## Does a long gap in an attaching gas break down at $\alpha=\eta$?

**Question.** I have sulfur hexafluoride in the gas line of an etch chamber, with an insulating break between two flat metal ends at different dc potentials. Without attachment I would write the Townsend criterion as $\gamma(e^{\alpha d}-1)=1$. How does it change when electrons attach with coefficient $\eta$ and never detach? For a very long gap I expected the threshold to be $\alpha=\eta$, since below that the electrons die out on their way to the anode. Is that right?

---

**Answer.** Not quite. The criterion becomes

$$\frac{\gamma\alpha}{\alpha-\eta}\left(e^{(\alpha-\eta)d}-1\right)=1 ,$$

and its long-gap threshold is $\alpha(1+\gamma)=\eta$, which lies below $\alpha=\eta$. The derivation follows.

### Premises and conventions

The cathode is at $x=0$ and the anode at $x=d$. The problem is one-dimensional, with a uniform field undisturbed by space charge.

- $\alpha>0$ is the number of ionizing collisions per electron and unit length of drift. Each makes one electron and one singly charged positive ion.
- $\eta>0$ is the number of attachments per electron and unit length. Each turns an electron into a singly charged negative ion.
- Both coefficients are constant across the gap. There is no detachment, recombination or sideways loss.
- Each positive ion reaching the cathode releases $\gamma>0$ electrons on average. No other feedback process acts.
- An external source releases a small steady electron flux $\Gamma_0$ from the cathode.

Let $\Gamma_e$, $\Gamma_+$ and $\Gamma_-$ be the magnitudes of the particle fluxes. Electrons and negative ions move towards the anode, positive ions towards the cathode.

### Step 1: the fluxes in the gap

In steady state, counting gains and losses in a thin slice gives

$$\frac{d\Gamma_e}{dx}=(\alpha-\eta)\Gamma_e,\qquad
\frac{d\Gamma_+}{dx}=-\alpha\Gamma_e,\qquad
\frac{d\Gamma_-}{dx}=\eta\Gamma_e .$$

The minus sign in the second equation arises because positive ions travel towards smaller $x$: their flux grows in that direction. The three right-hand sides add to zero, so the total current is the same at every $x$.

The first equation gives $\Gamma_e(x)=\Gamma_e(0)e^{(\alpha-\eta)x}$. No positive ions enter from the anode, so $\Gamma_+(d)=0$. Integrating the second equation from $0$ to $d$ then gives

$$\Gamma_+(0)=\alpha\,\Gamma_e(0)\,G,\qquad G=\int_0^d e^{(\alpha-\eta)x}\,dx .$$

For $\alpha\ne\eta$,

$$G=\frac{e^{(\alpha-\eta)d}-1}{\alpha-\eta},$$

while for $\alpha=\eta$ the integrand is 1 and $G=d$.

Attachment therefore enters through the number of electrons available to ionize. It removes no positive ions, which is why the prefactor contains $\alpha$ and not $\alpha-\eta$.

### Step 2: closing the feedback loop

The electrons leaving the cathode come from the external source and from ion impact:

$$\Gamma_e(0)=\Gamma_0+\gamma\Gamma_+(0)=\Gamma_0+M\,\Gamma_e(0),\qquad M=\gamma\alpha G .$$

$M$ is the mean number of new cathode electrons produced by one cathode electron. Successive generations contribute $\Gamma_0(1+M+M^2+\cdots)$. For $M<1$ this sums to

$$\Gamma_e(0)=\frac{\Gamma_0}{1-M}.$$

The flux vanishes when the source is removed. At $M=1$ the equation with $\Gamma_0=0$ admits a nonzero flux, so the discharge sustains itself. For $M>1$ each generation exceeds the previous one. The breakdown threshold is therefore $M=1$, the criterion stated at the top. At $\alpha=\eta$ it reads $\gamma\eta d=1$.

### Step 3: one threshold for each gap length

Hold $\eta$, $\gamma$ and $d$ fixed. In

$$M=\gamma\alpha\int_0^d e^{(\alpha-\eta)x}\,dx$$

both the prefactor and the integral increase with $\alpha$. $M$ rises continuously from 0 without bound, so it equals 1 at a single value $\alpha_*(d)$. Since $M$ also increases with $d$, $\alpha_*(d)$ decreases as the gap lengthens.

It passes through $\eta$ at

$$d_\times=\frac{1}{\gamma\eta}.$$

For every longer gap, the threshold lies below $\alpha=\eta$.

### Step 4: the long-gap limit

First keep $\alpha$ fixed and let $d\to\infty$. If $\alpha\ge\eta$, then $G\ge d$ and $M\to\infty$. If $\alpha<\eta$, the exponential vanishes and

$$M\to\frac{\gamma\alpha}{\eta-\alpha}.$$

This limit equals 1 when $\gamma\alpha=\eta-\alpha$, that is, at

$$\boxed{\alpha_\infty(1+\gamma)=\eta}\qquad\text{or}\qquad \alpha_\infty=\frac{\eta}{1+\gamma}<\eta .$$

It remains to show that the threshold $\alpha_*(d)$ itself tends to this value. Define

$$k=\eta-\alpha_\infty=\frac{\gamma\eta}{1+\gamma}.$$

At $\alpha=\alpha_\infty$ and finite $d$, $M=1-e^{-kd}<1$, so $\alpha_*(d)>\alpha_\infty$. Now choose any $\alpha'$ between $\alpha_\infty$ and $\eta$. Its limiting $M$ exceeds 1, so $M>1$ at $\alpha'$ once $d$ is large enough, and then $\alpha_*(d)<\alpha'$. Because $\alpha'$ can be as close to $\alpha_\infty$ as desired, $\alpha_*(d)\to\alpha_\infty$.

### Step 5: how the limit is approached

Multiplying $M=1$ by $\alpha_*-\eta$ and rearranging gives

$$\alpha_*-\alpha_\infty=\frac{\gamma\alpha_*}{1+\gamma}\,e^{-(\eta-\alpha_*)d}.$$

For large $d$, $\eta-\alpha_*$ exceeds $k/2$, so the right-hand side is smaller than a constant times $e^{-kd/2}$. Hence $(\alpha_*-\alpha_\infty)d\to0$, and the exponent may be replaced by $-kd$ to leading order:

$$\frac{\alpha_*-\alpha_\infty}{\alpha_\infty}\simeq\frac{\gamma}{1+\gamma}e^{-kd}.$$

The gap is long in this sense when $kd\gg1$.

How does the threshold move from above $\alpha=\eta$ to its long-gap limit as the gap lengthens? The plot shows $\alpha_*/\eta$ against $\eta d$ for a fixed, assumed $\gamma=$ 0.02. The curve crosses $\alpha=\eta$ at $\eta d=$ 50 and then flattens towards $\alpha_\infty/\eta=$ 0.980.

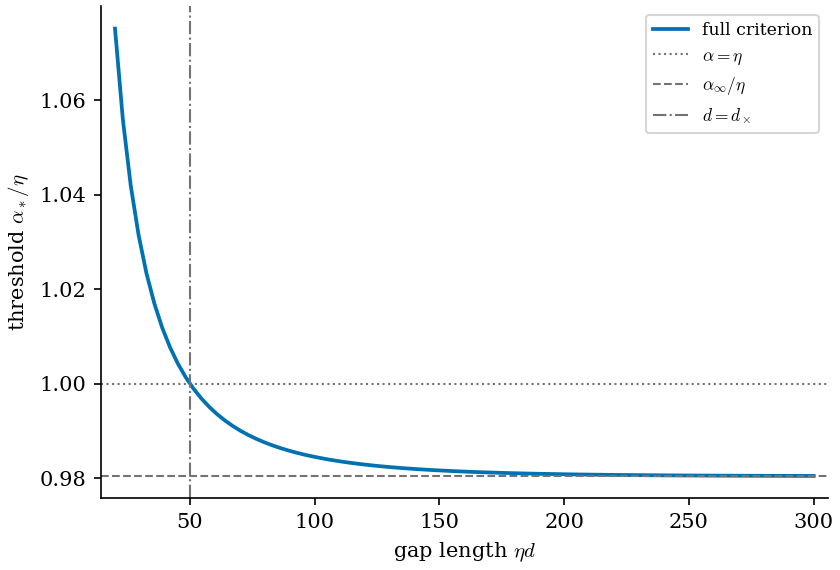

### Why dying electrons can sustain the discharge

Your observation that the electrons die out is correct for $\alpha<\eta$. But the feedback needs positive ions at the cathode, not electrons at the anode. In an infinitely long gap, one cathode electron and its descendants make

$$\alpha\int_0^\infty e^{-(\eta-\alpha)x}\,dx=\frac{\alpha}{\eta-\alpha}$$

positive ions. At $\alpha=\alpha_\infty$ this number is $1/\gamma$, just enough to release one replacement electron. Far from the cathode, the current is carried by negative ions.

### Numerical illustration: the gas-line break

Take a gap of 30 mm at 2000 Pa and 300 K. The ideal-gas law gives a number density $N=p/(k_BT)$ of 4.83 × 10²³ m⁻³. I represent sulfur hexafluoride by a model attaching gas with

$$\frac{\alpha}{N}=s(1+z),\qquad \frac{\eta}{N}=s\left(1-\frac z2\right),\qquad z=\frac{E/N-y_0}{w},$$

for $-1<z<2$. The assumed parameters are $s=$ 10⁻²⁰ m², $y_0=$ 3.5 × 10⁻¹⁹ V m², $w=$ 5 × 10⁻¹⁹ V m² and $\gamma=$ 0.02. The results below belong to this model.

Here $\alpha=\eta$ at $z=0$. Both $\alpha$ and $\alpha-\eta=\tfrac32Nsz$ increase with $z$, so $M$ does too, and the argument of Step 4 applies with $z$ in place of $\alpha$. The long-gap condition $(1+\gamma)(1+z)=1-z/2$ gives

$$z_\infty=-\frac{\gamma}{\tfrac32+\gamma}.$$

For the finite gap, $z$ solves

$$\frac{\gamma(1+z)}{\tfrac32z}\left(e^{\frac32Nsdz}-1\right)=1 .$$

The voltage is $V=(E/N)Nd$, evaluated for the same gap in each row:

| Condition | $\alpha/\eta$ | $E/N$ (V m²) | $V$ (V) |
|---|---:|---:|---:|
| $\alpha=\eta$ | 1 | 3.500 × 10⁻¹⁹ | 5070 |
| Full criterion for this gap | 0.9817 | 3.439 × 10⁻¹⁹ | 4981 |
| Long-gap condition | 0.9804 | 3.434 × 10⁻¹⁹ | 4975 |

The model gap breaks down at 4981 V, which is 89 V below the value for $\alpha=\eta$ and 6.6 V above the value from the long-gap condition.